# How far does a local density of states see?

The problems below derive an exponential bound on how much a distant boundary can change the local density of states (LDOS) broadened over energy, and use it to choose the width of a graphene ribbon. Stop at each **Predict** line and commit to an answer before reading on.

**Conventions.** The orbitals $|a\rangle$ are orthonormal, one per site. $H$ and $H'$ are two bounded Hermitian Hamiltonians on the same sites. For site $i$,

$$n_i(E)=\langle i|\delta(E-H)|i\rangle,\qquad \mu_k=\int E^k n_i(E)\,dE=\langle i|H^k|i\rangle,\qquad G_{ii}(z)=\int\frac{n_i(E)}{z-E}\,dE .$$

Primes mark the same quantities for $H'$, and $\Delta G=G'_{ii}(z)-G_{ii}(z)$. The LDOS broadened by a Lorentzian of half-width $\eta>0$ is $n_i(E;\eta)=-\operatorname{Im}G_{ii}(E+i\eta)/\pi$.

One hop joins two sites if $H$ or $H'$ has a nonzero matrix element between them. The change $V=H'-H$ is "at $d$ or more hops" if every nonzero $V_{ab}$ has at least one of its sites $a,b$ at $d$ or more hops from $i$, with $d\ge1$. Cutting a bond whose far end is $d$ hops away fits this definition.

## Problem 1. Which moments survive?

The change is at $d$ or more hops. Which moments of $n_i$ are sure to stay the same?

**Predict:** how many steps does a walk from $i$ need to touch the change and come home?

**Solution.** Insert complete sets of orbitals into $\langle i|H^k|i\rangle$. The moment becomes a sum over closed walks of $k$ steps from $i$, each weighted by the product of its matrix elements. A diagonal element counts as a step that stays in place.

A walk that uses a changed element visits a site at $d$ or more hops. It needs at least $d$ steps to get there and $d$ to return. Hence

$$\mu'_k=\mu_k\qquad\text{for } k=0,1,\dots,2d-1 .$$

The count cannot be raised under these premises. Take a chain with hopping $b$ and cut the bond whose far end is $d$ hops from $i$. One walk of $2d$ steps is lost, straight out and straight back, so $\mu_{2d}$ falls by $b^{2d}$.

## Problem 2. From equal moments to close Green functions

Both spectra lie in a closed set $S$ of real energies, and $z$ lies outside $S$ at distance $\delta$ from it. Show that for any polynomial $P$ of degree at most $2d$ with $P(z)\neq0$,

$$|\Delta G|\le\frac{2}{\delta}\,\frac{\max_{E\in S}|P(E)|}{|P(z)|}.$$

**Predict:** equal moments make the integral of $n'_i-n_i$ against certain functions vanish. Which functions?

**Solution.** They are the polynomials of degree at most $2d-1$. Build one that imitates $1/(z-E)$:

$$Q(E)=\frac{1}{z-E}\left[1-\frac{P(E)}{P(z)}\right].$$

The bracket is a polynomial in $E$ that vanishes at $E=z$, so the division leaves a polynomial of degree at most $2d-1$. Its integral against $n'_i-n_i$ is zero. Subtracting $Q$ from $1/(z-E)$ therefore costs nothing:

$$\Delta G=\int\left[n'_i(E)-n_i(E)\right]\frac{P(E)}{P(z)\,(z-E)}\,dE .$$

On $S$ we have $|z-E|\ge\delta$. Each LDOS is non-negative and integrates to 1, so the two together contribute at most a factor 2. This gives the bound.

The task has changed its character: we now want a polynomial that is small on the spectrum and large at $z$.

## Problem 3. The exponential bound

Let $S=[-h,h]$, with energies measured from the centre of this interval, and let $x=z/h$. Choose $P$ and find how the bound depends on $d$. Then specialise to the band centre, $z=i\eta$.

**Predict:** which polynomial stays between $-1$ and $1$ on $[-1,1]$ and grows exponentially with its degree outside?

**Solution.** Take the Chebyshev polynomial $P(E)=T_{2d}(E/h)$. Since $T_k(\cos\theta)=\cos k\theta$, it obeys $|P|\le1$ on $S$.

To evaluate it at $x$, write $x=(w+1/w)/2$. The two solutions $w=x\pm\sqrt{x^2-1}$ have product 1. They both have modulus 1 if and only if $x$ is real and lies in $[-1,1]$, which is excluded here. Choose the one with modulus above 1 and define

$$\rho=|w|=\left|x+\sqrt{x^2-1}\right|>1 .$$

Then $T_{2d}(x)=(w^{2d}+w^{-2d})/2$, so $|T_{2d}(x)|\ge(\rho^{2d}-\rho^{-2d})/2$. Problem 2 gives

$$|\Delta G|\le\frac{4\,\rho^{-2d}}{\delta\,(1-\rho^{-4d})}\le C\rho^{-2d},\qquad C=\frac{4}{\delta\,(1-\rho^{-4})} .$$

The constant $C$ depends on $z$ and $h$ but not on $d$.

At the band centre $x=i\eta/h$, so $w=i\exp[\operatorname{asinh}(\eta/h)]$ and $\delta=\eta$. Here $T_{2d}$ can be kept without an estimate, $T_{2d}(i\eta/h)=(-1)^d\cosh[2d\operatorname{asinh}(\eta/h)]$, and

$$\boxed{\;|\Delta G|\le\frac{2}{\eta\cosh\left[2d\operatorname{asinh}(\eta/h)\right]}\le\frac{4}{\eta}\,e^{-2d\operatorname{asinh}(\eta/h)}\;}$$

For $\eta/h\to0$ the rate per hop, $2\operatorname{asinh}(\eta/h)$, tends to $2\eta/h$. The exponential is then $e^{-2d\eta/h}$ to leading order in the exponent. At finite $\eta$ keep the asinh: it is smaller than its argument, so $e^{-2d\eta/h}$ would promise more decay than we have proved.

## Problem 4. Could a better argument give faster decay?

Test the rate on an infinite chain with zero on-site energy and hopping $h/2$, whose band is $E=h\cos\theta$. Cut it so that the first missing site is $d$ hops from $i$.

**Predict:** will the change in $G_{ii}(i\eta)$ fall faster than the bound, or at the same rate?

**Solution.** In the infinite chain every $\theta$ has equal weight on site $i$. In the cut chain the states are standing waves that vanish at the first missing site, and their weight on $i$ is proportional to $2\sin^2 d\theta=1-\cos2d\theta$. Subtracting,

$$\Delta G=-\frac1\pi\int_0^\pi\frac{\cos 2d\theta}{z-h\cos\theta}\,d\theta .$$

With $w$ from Problem 3, the geometric series gives

$$\frac{1}{x-\cos\theta}=\frac{2}{w-1/w}\left[1+2\sum_{k\ge1}w^{-k}\cos k\theta\right].$$

The integral picks out the term $k=2d$. At $z=i\eta$ we have $w-1/w=2i\sqrt{1+\eta^2/h^2}$, and therefore

$$|\Delta G|=\frac{e^{-2d\operatorname{asinh}(\eta/h)}}{\sqrt{h^2+\eta^2}} .$$

The rate is the same. No bound $C\rho_1^{-2d}$ with $C$ independent of $d$ and $\rho_1>\rho$ can hold at the band centre for all Hamiltonians that meet the premises. 

## Problem 5. A gap does the work of broadening

Both $H$ and $H'$ now have their spectra in $S=[-h,-g]\cup[g,h]$ with $0<g<h$. Bound $\Delta G$ at $z=0$, without any broadening.

**Predict:** what does $T_{2d}(E/h)$ give at $E=0$, and how could you use the hole in the spectrum instead?

**Solution.** $T_{2d}(0)=\pm1$, so the old polynomial gives no decay. Use one that is bounded on the two bands and free to grow between them. As $E^2$ runs over $[g^2,h^2]$, the variable

$$X(E)=\frac{2E^2-h^2-g^2}{h^2-g^2}$$

runs over $[-1,1]$. So $P(E)=T_d(X(E))$ has degree $2d$ and obeys $|P|\le1$ on $S$.

At midgap $|X(0)|=(h^2+g^2)/(h^2-g^2)$. The corresponding $w$ has modulus

$$|X|+\sqrt{X^2-1}=\frac{(h+g)^2}{h^2-g^2}=\frac{h+g}{h-g}=e^{2\operatorname{atanh}(g/h)} .$$

With $\delta=g$, Problem 2 gives

$$|\Delta G|\le\frac{2}{g\cosh\left[2d\operatorname{atanh}(g/h)\right]}\le\frac4g\left(\frac{h-g}{h+g}\right)^{d}.$$

For $g/h\to0$ the rate per hop tends to $2g/h$: the half-gap $g$ has taken the place of $\eta$. The premise covers $H'$ too, so a boundary that puts a state inside the gap is excluded.

## Problem 6. Count hops in a graphene ribbon

Model graphene by one orbital per atom, zero on-site energy and nearest-neighbour elements $-t$. A zigzag ribbon has $2N$ rows of atoms parallel to its edges and is made by cutting the bonds to rows $0$ and $2N+1$. No other element changes. Find $d$ for an atom in row $N$, find $h$, and obtain the bulk LDOS at $E=0$.

**Predict:** by how much can one hop change the row number?

**Solution.** By exactly one: each atom has two neighbours in one adjacent row and one in the other. The missing rows $0$ and $2N+1$ are $N$ and $N+1$ hops away, so $d=N$.

As a check, take $N=2$. The lost walks of four steps go from row 2 to row 0 and back. There are two of them, so $\mu_4$ falls by $2t^4$, while $\mu_0$ to $\mu_3$ stay.

Each row of the matrix has at most three elements of size $t$, in the bulk and in the ribbon. Both spectra therefore lie in $[-3t,3t]$, and $h=3t$.

For the bulk LDOS, use

$$(i\eta-H)^{-1}=-(i\eta+H)(\eta^2+H^2)^{-1}.$$

$H$ connects opposite sublattices, so the term with the extra $H$ has no diagonal element. Bloch sums along the rows, with phase $2\theta$ per period, leave a chain with alternating hoppings of size $|2t\cos\theta|$ and $t$. With a phase $\phi$ across the rows, $H^2$ has the eigenvalues $|2t\cos\theta+te^{i\phi}|^2$. Averaging over $\phi$ gives

$$n_{\rm b}(\eta)=\frac{\eta}{\pi^2}\int_0^\pi\frac{d\theta}{\sqrt{(\eta^2+t^2+4t^2\cos^2\theta)^2-16t^4\cos^2\theta}} .$$

This is per atom and per spin.

## Problem 7. How wide is wide enough?

Take an assumed hopping $t=$ 3 eV, an assumed bond length $a=$ 0.14 nm and a broadening $\eta=$ 0.3 eV. Find a ribbon width that guarantees a broadened LDOS at $E=0$, in row $N$, within a fraction $p=$ 1 % of the bulk value.

**Predict:** if $\eta$ is halved, does the guaranteed $N$ less than double, or more than double?

**Solution.** The LDOS changes by at most $|\Delta G|/\pi$. Put $d=N$ and $h=3t$ into the boxed bound and require

$$\frac{2}{\pi\eta\cosh\left[2N\operatorname{asinh}(\eta/3t)\right]}\le p\,n_{\rm b}(\eta).$$

Solving for $N$,

$$N\ge\frac{\operatorname{acosh}\left[2/(\pi\eta\,p\,n_{\rm b})\right]}{2\operatorname{asinh}(\eta/3t)} .$$

Between the outermost rows lie $N$ spacings of $a/2$ and $N-1$ spacings of $a$, so the width is $W=(3N/2-1)a$. Rounding $N$ up to the next integer gives, for this model:

| $\eta$ (eV) | $n_{\rm b}$ (1/eV) | $N$ | $W$ (nm) |
|---|---|---|---|
| 0.3 | 0.0132 | 156 | 32.6 |
| 0.15 | 0.00798 | 348 | 72.9 |

Halving $\eta$ more than doubles $N$. The rate per hop drops by nearly half, and the argument of the acosh grows as well. These widths are sufficient; the bound does not say that a narrower ribbon must fail.

The guaranteed width rises faster than $1/\eta$ as the broadening shrinks: its curve climbs above the comparison line to the left of their crossing. The plot shows $W$ against $\eta$ on logarithmic axes, with $t=$ 3 eV, $a=$ 0.14 nm and $p=$ 1 % held fixed. The line proportional to $1/\eta$ is drawn through the table's value at $\eta=$ 0.3 eV.

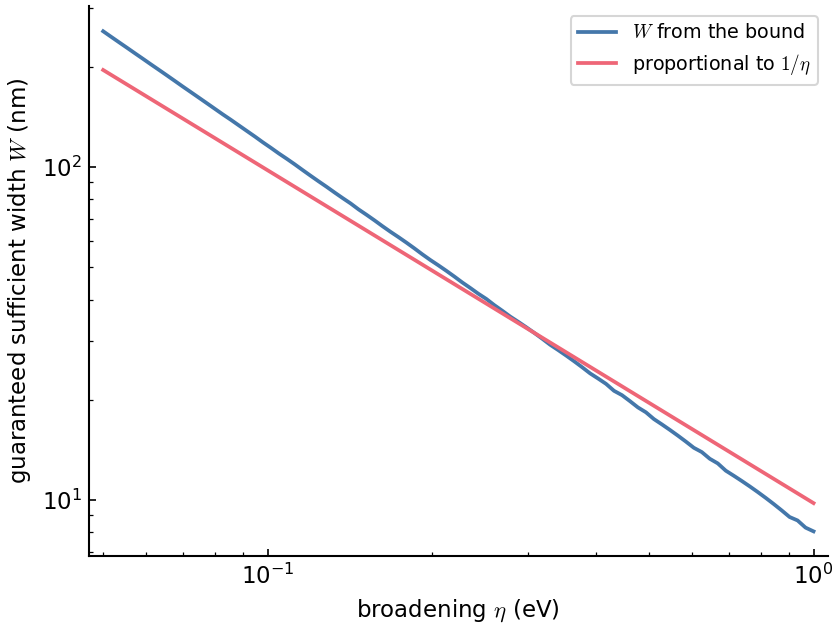

**One last prediction:** remove the broadening and add on-site energies $+m$ and $-m$ on the two sublattices, in the bulk and in the ribbon. What width is needed now?

The staggered term anticommutes with the hopping part $H$, so the square of the new Hamiltonian is $H^2+m^2$. Both spectra then satisfy $m\le|E|\le\sqrt{9t^2+m^2}$, and Problem 5 applies with $g=m$ and $h=\sqrt{9t^2+m^2}$. Because $\operatorname{atanh}(m/\sqrt{9t^2+m^2})=\operatorname{asinh}(m/3t)$,

$$|\Delta G(0)|\le\frac{2}{m\cosh\left[2N\operatorname{asinh}(m/3t)\right]} .$$

The bulk value $|G_{ii}(0)|=m\,\langle i|(H^2+m^2)^{-1}|i\rangle$ equals $\pi n_{\rm b}$ evaluated at $\eta=m$. The condition for a relative change of at most $p$ in $G_{ii}(0)$ is thus the one already solved. A gap parameter $m=$ 0.3 eV guarantees that accuracy at the same width, 32.6 nm.